# Direct-tunnelling exponent of a trapezoidal oxide barrier

A hole enters the tunnel oxide of a charge-trap cell from the emitter, crosses it below the top of the barrier, and leaves on the collector side. The oxide drop tilts the barrier into a trapezoid. This page derives the exponent of the transmission twice: from a slowly varying decay rate, and from the solution in Airy functions.

## Result and conventions

- $q>0$ is the elementary charge, and the hole carries $+q$.
- $x$ runs from the emitter interface, $x=0$, to the collector interface, $x=d$.
- $V>0$ is the drop across the oxide alone. The electric potential falls by $V$ from emitter to collector, and $F=V/d$ is the field.
- Hole energy is electron energy with its sign reversed. Its zero is the emitter Fermi level, which is also the energy of the tunnelling hole.
- $\phi$ is an energy: the distance from the emitter Fermi level down to the oxide valence-band edge at $x=0$.
- $m$ is the hole effective mass in the oxide.

A potential $-Fx$ changes the energy of a charge $+q$ by $-qFx$, so the hole sees the barrier

$$U(x)=\phi-qFx,\qquad 0\le x\le d .$$

It has height $\phi$ at the emitter and $\phi-qV$ at the collector. Tunnelling is direct when $qV<\phi$: the hole then stays below the barrier across the whole oxide.

The result is

$$T_{\rm WKB}=e^{-G},\qquad G=\frac{B}{F}\left[1-\left(1-\frac{qV}{\phi}\right)^{3/2}\right],\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3q\hbar}.$$

By convention, $T_{\rm WKB}$ is the exponential factor with its prefactor set to one.

**Model used for the numbers.** The model oxide is 2.5 nm thick and drops 2 V. Its valence-band barrier is assumed to be $\phi=$ 4.5 eV, and its hole mass is assumed to be 0.4 free-electron masses. Unless another thickness is stated, the numbers below use these values.

## Route A: a slowly varying decay rate

### From the Schrödinger equation to an integral

At zero energy and zero transverse wavevector, the hole wavefunction in the oxide obeys

$$\psi''=\kappa^2(x)\,\psi,\qquad \kappa(x)=\frac{\sqrt{2m(\phi-qFx)}}{\hbar}.$$

Define a local decay rate $s(x)$ by $\psi'=-s\psi$. A second derivative gives $\psi''=(s^2-s')\psi$, and therefore

$$s^2-s'=\kappa^2 .$$

If $\kappa$ were constant, the decaying solution would have $s=\kappa$. For a varying $\kappa$, put $s=\kappa+s_1$ and keep terms of first order in the variation:

$$2\kappa s_1-\kappa'=0\quad\Rightarrow\quad s_1=\frac{\kappa'}{2\kappa}.$$

The step requires $|s_1|\ll\kappa$, so the small parameter is

$$\eta(x)=\frac{|\kappa'|}{2\kappa^2}=\frac{mqF}{2\hbar^2\kappa^3}.$$

The second form uses $\kappa\kappa'=-mqF/\hbar^2$, the derivative of $\kappa^2/2$. Inserting $s=\kappa+\kappa'/(2\kappa)$ back into the left side of the equation for $s$ shows what has been neglected:

$$s^2-s'=\kappa^2\left(1+5\eta^2\right).$$

The error in the equation is thus of second order in $\eta$. Since $\kappa$ falls towards the collector, $\eta$ is largest at $x=d$, where the model has $\eta=$ 0.016.

Integrating $\psi'/\psi=-s$ gives

$$\psi(x)=\psi(0)\sqrt{\frac{\kappa(0)}{\kappa(x)}}\;\exp\left(-\int_0^x\kappa\,dx'\right).$$

The square of this amplitude at $x=d$ contains the exponential factor $e^{-G}$, with

$$G=2\int_0^d\kappa(x)\,dx .$$

### The integral for a trapezoid

Substitute $w=\phi-qFx$, with $dx=-dw/(qF)$. The limits become $\phi$ and $\phi-qV$:

$$G=\frac{2\sqrt{2m}}{\hbar qF}\int_{\phi-qV}^{\phi}\sqrt w\,dw
=\frac{4\sqrt{2m}}{3\hbar qF}\left[\phi^{3/2}-(\phi-qV)^{3/2}\right].$$

Taking $\phi^{3/2}$ out of the bracket gives the stated result.

For the model, $B=$ 41.2 V/nm and $F=$ 0.800 V/nm. The exponent is $G=$ 30.2, and $T_{\rm WKB}=$ 7.63 × 10⁻¹⁴.

### Limits and the mean-height shortcut

Let $u=qV/\phi$ and let $G_0=2d\sqrt{2m\phi}/\hbar$. Since $F=V/d$, the prefactor is $B/F=2G_0/(3u)$, and

$$\frac{G}{G_0}=\frac{2}{3u}\left[1-(1-u)^{3/2}\right]=1-\frac u4-\frac{u^2}{24}-\dots$$

As $V\to0$, $G\to G_0$, so the transmission tends to

$$\exp\left(-\frac{2d\sqrt{2m\phi}}{\hbar}\right),$$

the exponential factor of a rectangular barrier. The divergence of $B/F$ is cancelled by the bracket, which vanishes in proportion to $V$. For the model $G_0=$ 34.4; the drop of 2 V lowers the exponent to the fraction 0.879 of this value.

A shortcut replaces the trapezoid by a rectangle of its mean height $\phi-qV/2$. This gives $G_{\rm mean}=G_0\sqrt{1-u/2}$. The square root is concave, so the mean of $\sqrt U$ is smaller than the square root of the mean of $U$. Hence $G_{\rm mean}>G$ for $u>0$, and expansion gives

$$\frac{G_{\rm mean}-G}{G_0}=\frac{u^2}{96}+\dots$$

In the model the shortcut makes the exponential factor too small by a factor of 1.11.

## Route B: Airy functions and matching

This route starts again from the Schrödinger equation. It solves the equation in the oxide without assuming a slowly varying $\kappa$, matches the solution to both electrodes, and then takes the thick-oxide limit.

### Solution in the oxide

Define

$$\beta=\left(\frac{2mqF}{\hbar^2}\right)^{1/3},\qquad z(x)=\beta\left(\frac{\phi}{qF}-x\right).$$

Then $2m(\phi-qFx)/\hbar^2=\beta^2z$ and $d^2/dx^2=\beta^2\,d^2/dz^2$. The wave equation becomes

$$\frac{d^2\psi}{dz^2}=z\psi ,$$

whose independent solutions are $\mathrm{Ai}(z)$ and $\mathrm{Bi}(z)$. The interfaces lie at

$$z_0=\frac{\beta\phi}{qF},\qquad z_1=\frac{\beta(\phi-qV)}{qF},\qquad z_0>z_1>0 .$$

Because $z$ decreases with $x$, $\mathrm{Bi}$ is the solution that decays towards the collector.

Build two real solutions from their values at the collector: $C(d)=1$, $C'(d)=0$ and $S(d)=0$, $S'(d)=1$, where primes on $C$ and $S$ mean $d/dx=-\beta\,d/dz$. With the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$, in which primes mean $d/dz$, they are

$$C=\pi\left[\mathrm{Ai}(z)\mathrm{Bi}'(z_1)-\mathrm{Bi}(z)\mathrm{Ai}'(z_1)\right],$$

$$S=\frac{\pi}{\beta}\left[\mathrm{Ai}(z)\mathrm{Bi}(z_1)-\mathrm{Bi}(z)\mathrm{Ai}(z_1)\right].$$

### Matching to the electrodes

Let the potential be flat in each electrode, with real hole wavenumbers $k_e$ in the emitter and $k_c$ in the collector and masses $m_e$ and $m_c$. The waves are $e^{ik_ex}+re^{-ik_ex}$ and $te^{ik_c(x-d)}$. Continuity of $\psi$ and of $\psi'$ divided by the local mass conserves current. With the scaled wavenumbers $a=k_em/m_e$ and $b=k_cm/m_c$, the conditions on the oxide side are

$$\psi(0)=1+r,\quad \psi'(0)=ia(1-r),\quad \psi(d)=t,\quad \psi'(d)=ibt .$$

The last two give $\psi=t(C+ibS)$. The first two eliminate $r$ through $2=\psi(0)+\psi'(0)/(ia)$. With the subscript 0 marking values at $x=0$,

$$2=t\left[C_0+\frac ba S_0'+i\left(bS_0-\frac{C_0'}{a}\right)\right].$$

The ratio of transmitted to incident current is $T=(b/a)|t|^2$, so

$$T=\frac{4b/a}{\left(C_0+\frac ba S_0'\right)^2+\left(bS_0-\frac{C_0'}{a}\right)^2}.$$

Up to this point no approximation has been made within the stated model.

### The thick-oxide limit

For large positive $z$, with $\zeta=\tfrac23z^{3/2}$, the leading forms are

$$\mathrm{Ai}\simeq\frac{e^{-\zeta}}{2\sqrt\pi\,z^{1/4}},\quad \mathrm{Bi}\simeq\frac{e^{\zeta}}{\sqrt\pi\,z^{1/4}},\quad
\mathrm{Ai}'\simeq-\frac{z^{1/4}e^{-\zeta}}{2\sqrt\pi},\quad \mathrm{Bi}'\simeq\frac{z^{1/4}e^{\zeta}}{\sqrt\pi}.$$

Let $\Delta=\zeta_0-\zeta_1$, $\kappa_0=\beta\sqrt{z_0}$ and $\kappa_1=\beta\sqrt{z_1}$. In each of $C_0,S_0,C_0',S_0'$ one product grows as $e^{\Delta}$ and the other falls as $e^{-\Delta}$. Keeping the growing product gives

$$C_0\simeq\frac{e^\Delta}{2}\sqrt{\frac{\kappa_1}{\kappa_0}},\quad
S_0'\simeq\frac{e^\Delta}{2}\sqrt{\frac{\kappa_0}{\kappa_1}},\quad
S_0\simeq-\frac{e^\Delta}{2\sqrt{\kappa_0\kappa_1}},\quad
C_0'\simeq-\frac{e^\Delta}{2}\sqrt{\kappa_0\kappa_1}.$$

When these are inserted, the cross terms $+2b/a$ and $-2b/a$ from the two squares cancel. The denominator of $T$ becomes

$$\frac{e^{2\Delta}}{4}\,\frac{(a^2+\kappa_0^2)(b^2+\kappa_1^2)}{a^2\kappa_0\kappa_1},$$

and therefore

$$T\simeq P\,e^{-2\Delta},\qquad P=\frac{16\,ab\,\kappa_0\kappa_1}{(a^2+\kappa_0^2)(b^2+\kappa_1^2)}.$$

It remains to write out $\Delta$. From the definitions,

$$z_0^{3/2}=\frac{\sqrt{2m}\,\phi^{3/2}}{\hbar qF},\qquad z_1^{3/2}=\frac{\sqrt{2m}\,(\phi-qV)^{3/2}}{\hbar qF},$$

so that

$$2\Delta=\frac43\left(z_0^{3/2}-z_1^{3/2}\right)=\frac{4\sqrt{2m}}{3\hbar qF}\left[\phi^{3/2}-(\phi-qV)^{3/2}\right]=G .$$

This is the exponent of Route A.

The separation of exponent and prefactor is well defined. At fixed $V$, $a$ and $b$, the exponent $G$ is proportional to $d$, while $P$ does not depend on $d$. Both $z_0$ and $z_1$ grow as $d^{2/3}$, so the leading forms apply as $d\to\infty$, and

$$\lim_{d\to\infty}\left(-\frac{\ln T}{d}\right)=\frac Gd .$$

The prefactor is also bounded. Since $2a\kappa_0\le a^2+\kappa_0^2$ and $2b\kappa_1\le b^2+\kappa_1^2$, it follows that $P\le4$.

### Numerical check

Take assumed scaled wavenumbers $a=$ 2 nm⁻¹ and $b=$ 5 nm⁻¹, which give $P=$ 2.15. The table compares the full Airy expression for $T$ with $Pe^{-G}$ at the same drop of 2 V and two thicknesses.

| $d$ (nm) | $G$ | $-\ln T$, full Airy expression | $G-\ln P$ |
|---:|---:|---:|---:|
| 2.5 | 30.204 | 29.437 | 29.441 |
| 10 | 120.817 | 120.053 | 120.054 |

The relative difference between the two values of $T$ is 0.37 percent at the smaller thickness and 0.090 percent at the larger one.

The slope of $-\ln T$ between the two rows removes the constant $\ln P$. It is 12.082 nm⁻¹, against $G/d=$ 12.082 nm⁻¹ from the closed formula.

## What each route assumes

**Both routes** assume:

- a barrier linear in $x$, hence a uniform field and no charge inside the oxide;
- a single parabolic band with constant mass $m$ in the oxide;
- a hole at the emitter Fermi level with zero transverse wavevector;
- elastic, coherent motion of one particle;
- a drop with $0<qV<\phi$, the case $V=0$ being reached as a limit.

**Route A** further assumes:

- $\eta\ll1$ throughout the oxide, so that the decay rate follows the local barrier;
- a wavefunction made of the decaying solution alone;
- a prefactor set to one by convention.

It needs no electrode wavenumbers. The linear shape enters when $\eta$, its residual and the integral are evaluated. The formula $G=2\int\kappa\,dx$ itself therefore also holds for a curved barrier whose $\kappa$ varies slowly.

**Route B** further assumes:

- flat potentials and propagating hole states in both electrodes;
- continuity of $\psi$ and of $\psi'$ divided by the local mass;
- for the final exponential form, $z_1\gg1$ and $e^{-G}\ll1$.

It does not assume a slowly varying $\kappa$ before the last step, and it supplies the prefactor $P$. The linear barrier is essential to it, because the reduction to the Airy equation depends on that shape.

The two smallness conditions are linked. Using $\kappa=\beta\sqrt z$ and $mqF/\hbar^2=\beta^3/2$,

$$\eta=\frac{1}{4z^{3/2}}=\frac{1}{6\zeta}.$$

A small $\eta$ at the collector is therefore the same requirement as a large $\zeta_1$. Both fail as $qV\to\phi$ at fixed $d$, because then $z_1\to0$. In the opposite limit, $V\to0$ at fixed $d$, $z_1$ grows without bound, and the remaining condition of Route B is $e^{-G_0}\ll1$.

Replacing the Airy functions by their leading forms, the last step of Route B, turns the prefactor $Te^G$ into $P$. The figure shows both against the drop $V$, with $d=$ 2.5 nm, $\phi=$ 4.5 eV, a hole mass of 0.4 free-electron masses, $a=$ 2 nm⁻¹ and $b=$ 5 nm⁻¹ held fixed. The curves nearly coincide at small drops and separate as $qV\to\phi$, where $P$ falls towards zero while the full Airy result stays well above it.

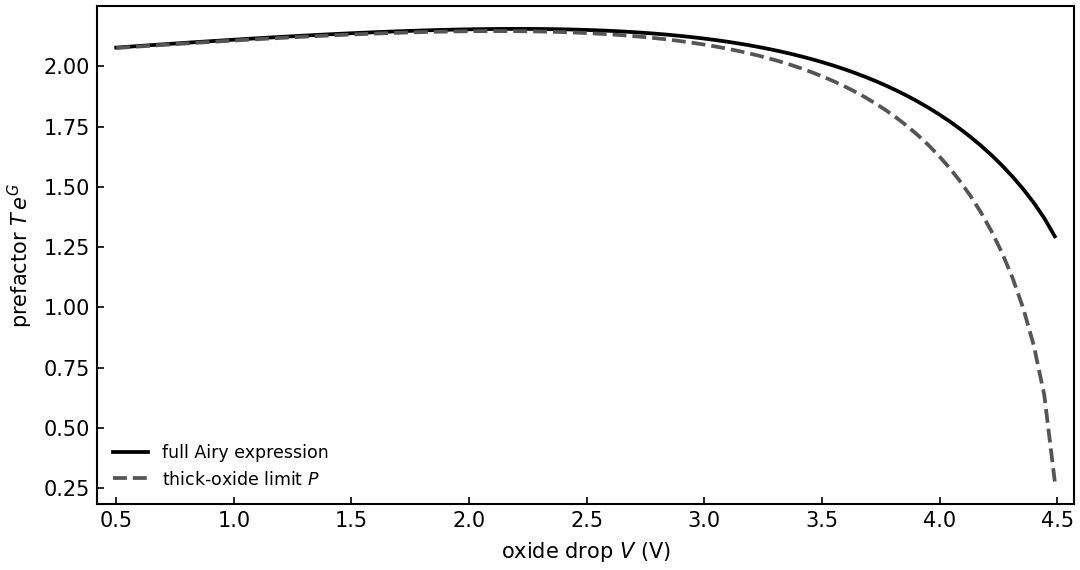

